**Throughput of a self-timed ring**

A self-timed ring has no clock. A stage accepts a data item when the item has arrived and the stage is free. The throughput follows from the numbers of items and stages in the ring and three delays.

**1. Premises and conventions**

The ring has S ≥ 2 identical stages, numbered i = 1, …, S in the direction of data flow, with indexes taken modulo S. Each stage holds either one data item, called a token, or none, in which case it holds a hole. There are K tokens and S − K holes, with 1 ≤ K ≤ S − 1.

Event i is the transfer of a token from stage i − 1 into stage i. It fills stage i and frees stage i − 1 at the same instant, so K is conserved. All delays are positive constants, the same for every stage:

• L_f, forward latency: a token that entered stage i at time t can enter stage i + 1 at t + L_f or later.
• L_r, reverse latency: a stage freed at time t can accept a new token at t + L_r or later.
• P, local cycle time: two successive firings of the same event are at least P apart.

An event fires as soon as these three conditions permit. At time 0 the initial tokens and holes are ready to move, and no local recovery is pending.

Let m_i = 1 if stage i holds a token at time 0, and m_i = 0 otherwise. Then Σ m_i = K. Let s_i(n) be the time of the n-th firing of event i, n = 1, 2, …. The throughput f is the long-run number of tokens that enter a given stage per unit time:

f = lim n/s_i(n) for n → ∞.

The existence of this limit is part of what is proved below.

**2. The firing conditions as inequalities**

The n-th firing of event i + 1 removes the n-th token that stage i supplies. If stage i held a token at the start, that initial token is the first one supplied, and the n-th came from firing n − 1 of event i. If stage i was empty, the n-th came from firing n. Both cases read

s_{i+1}(n) ≥ s_i(n − m_i) + L_f.  (1)

The n-th firing of event i uses the n-th hole that stage i supplies. An initially empty stage supplies its first hole itself; a full one must first be freed by event i + 1. Hence

s_i(n) ≥ s_{i+1}(n − 1 + m_i) + L_r.  (2)

The local condition is

s_i(n) ≥ s_i(n − 1) + P.  (3)

Where an index on the right is 0, the condition refers to the initial state, and the right side is replaced by 0. Since events fire as soon as permitted, s_i(n) equals the largest of the three right sides that apply to it.

**3. Three upper bounds on the throughput**

Apply (1) S times, going backwards once around the ring from event i to itself. Each step adds L_f, and the firing index falls by Σ m_i = K in total. For n > K,

s_i(n) ≥ s_i(n − K) + S L_f.  (4)

Every intermediate index is at least n − K ≥ 1, so no initial condition intervenes. Repeating (4), and using that no firing time is negative, gives

s_i(n) ≥ ⌊(n − 1)/K⌋ S L_f.

Now apply (2) S times. Each step adds L_r, and the index falls by Σ (1 − m_i) = S − K in total. The same argument gives

s_i(n) ≥ ⌊(n − 1)/(S − K)⌋ S L_r.

Repeated use of (3) gives s_i(n) ≥ (n − 1)P. Divide the three bounds by n and let n grow. The lower limit of s_i(n)/n is then at least

T* = max[S L_f/K, S L_r/(S − K), P].  (5)

Thus the ring cannot run faster than one token per T* at each stage.

**4. A schedule that reaches the bound**

It remains to show that the ring does run this fast. Try a periodic schedule

t_i(n) = a_i + nT,

with one period T for all events and offsets a_i to be found. Define the time a token spends in stage i:

d_i = t_{i+1}(n + m_i) − t_i(n) = a_{i+1} − a_i + m_i T.

Condition (1) becomes d_i ≥ L_f. In condition (2) the time a hole spends in stage i appears:

t_i(n + 1 − m_i) − t_{i+1}(n) = a_i − a_{i+1} + (1 − m_i)T = T − d_i,

so (2) becomes T − d_i ≥ L_r. Condition (3) becomes T ≥ P.

Summing d_i around the ring cancels the offsets and leaves Σ d_i = KT. Choose equal residence times, d_i = KT/S. The offsets then follow from

a_{i+1} = a_i + KT/S − m_i T.

After S steps the total change is KT − KT = 0, so the offsets close consistently around the ring for any initial placement of the tokens. The conditions are now

KT/S ≥ L_f, (S − K)T/S ≥ L_r, T ≥ P.  (6)

The smallest T that satisfies all three is T*. Set T = T*, and add a common constant to all a_i so that every t_i(1) ≥ 0.

The ring itself is never later than this schedule. To prove it, take the firings in order of increasing t_i(n). There are finitely many before any given time. Because the delays are positive, each firing on the right of (1)–(3) has an earlier scheduled time than the firing it enables. Suppose these earlier firings satisfy s ≤ t. Then s_i(n), the largest of the applicable right sides, is at most the same expression evaluated with the scheduled times. That expression is at most t_i(n), because the schedule meets the conditions and t_i(n) ≥ 0. Induction gives

s_i(n) ≤ t_i(n) = a_i + nT* for all i and n.

The upper limit of s_i(n)/n is therefore at most T*. Together with the lower bound of Section 3, the limit exists and equals T*. Its reciprocal is the throughput:

**f = min[K/(S L_f), (S − K)/(S L_r), 1/P].**  (7)

The first term is set by the supply of tokens, the second by the supply of holes, and the third by the recovery of a single stage. The initial placement of the tokens affects the offsets but not f.

**5. Occupancy and peak**

Write x = K/S for the occupancy, and first omit the local term:

f₀(x) = min[x/L_f, (1 − x)/L_r].

The minimum of two numbers is no larger than any weighted mean of them. With weights L_f/(L_f + L_r) and L_r/(L_f + L_r), which add to 1,

f₀ ≤ [L_f/(L_f + L_r)]·(x/L_f) + [L_r/(L_f + L_r)]·[(1 − x)/L_r] = 1/(L_f + L_r).  (8)

Equality requires both terms to be equal, x/L_f = (1 − x)/L_r, which gives

x* = L_f/(L_f + L_r), f₀(x*) = 1/(L_f + L_r).  (9)

Since K is an integer, a ring of S stages attains this peak if S x* is an integer. Otherwise, because f₀ rises up to x* and falls beyond it, the best K is one of the two integers next to S x*, within the range 1 to S − 1.

The local term now has two cases. If P ≤ L_f + L_r, then 1/P ≥ 1/(L_f + L_r) ≥ f₀, and the local limit has no effect at any occupancy. If P > L_f + L_r, it cuts off the peak. The throughput is then 1/P wherever x/L_f ≥ 1/P and (1 − x)/L_r ≥ 1/P, that is, for

L_f/P ≤ x ≤ 1 − L_r/P.  (10)

**6. Illustration: a bundled-data ring near threshold**

In a bundled-data stage, the data travel with a request signal that passes through a matched delay line. The request must arrive after the data are valid. Consider a model ring with S = 12 stages at a supply voltage V = 0.45 V and a temperature θ = 300 K. All circuit parameters below are assumed.

*Gate delay.* Let a gate discharge its load C from V to V/2 with a constant current I. Its delay is

τ = ∫ C dv/I, from V/2 to V, = CV/(2I).

For the current take the model

I = I_S [ln(1 + e^u)]², u = (V − V_T)/(2ηφ), φ = k_B θ/e,

where e in φ is the elementary charge. The assumed parameters are the threshold voltage V_T = 0.4 V, the slope factor η = 1.4 and the ratio I_S/C = 0.5 V/ns. The thermal voltage is φ = 25.9 mV, and the gate delay is τ = 0.374 ns.

*Stage delays.* The data path, including latch setup, has an assumed length of 10 gate delays. The request line is longer by an assumed fraction 0.4, so it satisfies the bundling condition when all gates have the same τ. This line sets the forward latency. The reverse latency and local cycle time are assumed to be 6 and 22 gate delays. Thus

L_f = 5.24 ns, L_r = 2.24 ns, P = 8.23 ns.

*Throughput.* Equation (7) gives, in tokens per nanosecond:

| K | K/(S L_f) | (S − K)/(S L_r) | 1/P | f |
|---|---|---|---|---|
| 4 | 0.0637 | 0.297 | 0.122 | 0.0637 |
| 8 | 0.127 | 0.149 | 0.122 | 0.122 |
| 11 | 0.175 | 0.0371 | 0.122 | 0.0371 |

The first ring is limited by tokens, the second by local recovery and the third by holes.

Here P exceeds L_f + L_r. By (10), the local limit governs for K between 7.64 and 8.73, an interval that contains the single integer K = 8. Without the local limit, the peak of (9) would be 0.134 tokens per nanosecond at S x* = 8.40, which is not an integer. Of its two neighbours, K = 8 would give 0.127 and K = 9 would give 0.111 tokens per nanosecond, so K = 8 is the better choice there too.

The throughput rises in proportion to K, is cut off at a short plateau, and then falls more steeply as holes become scarce; the three rings of the table lie one on each part. The figure shows f from (7), with and without the local term, against K for S = 12 stages at V = 0.45 V and θ = 300 K, with the stage delays given above. K is drawn as continuous, although only its integer values describe actual rings.

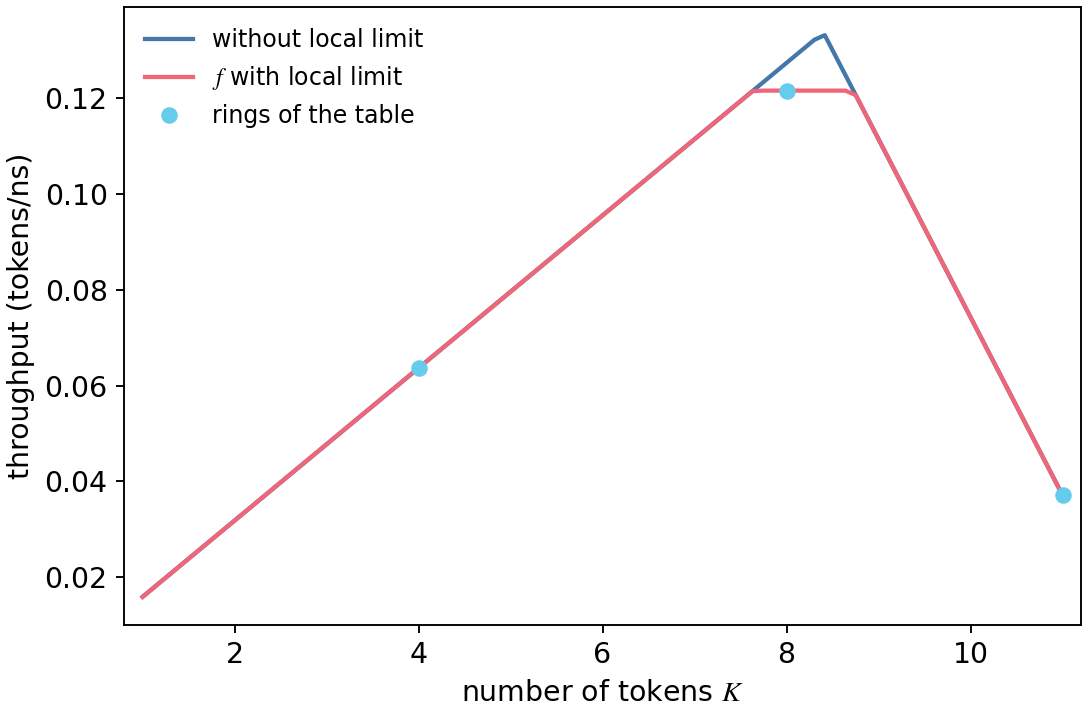

*Supply voltage.* All three stage delays are fixed multiples of τ. A change in V therefore leaves x* and the limiting term unchanged, and f scales as 1/τ, that is, as I/V. Differentiating the logarithm gives

d(ln f)/dV = (1/ηφ)·e^u/[(1 + e^u) ln(1 + e^u)] − 1/V.

At the stated voltage, a supply increase of 1 mV raises the throughput of each ring by 1.46 percent to first order.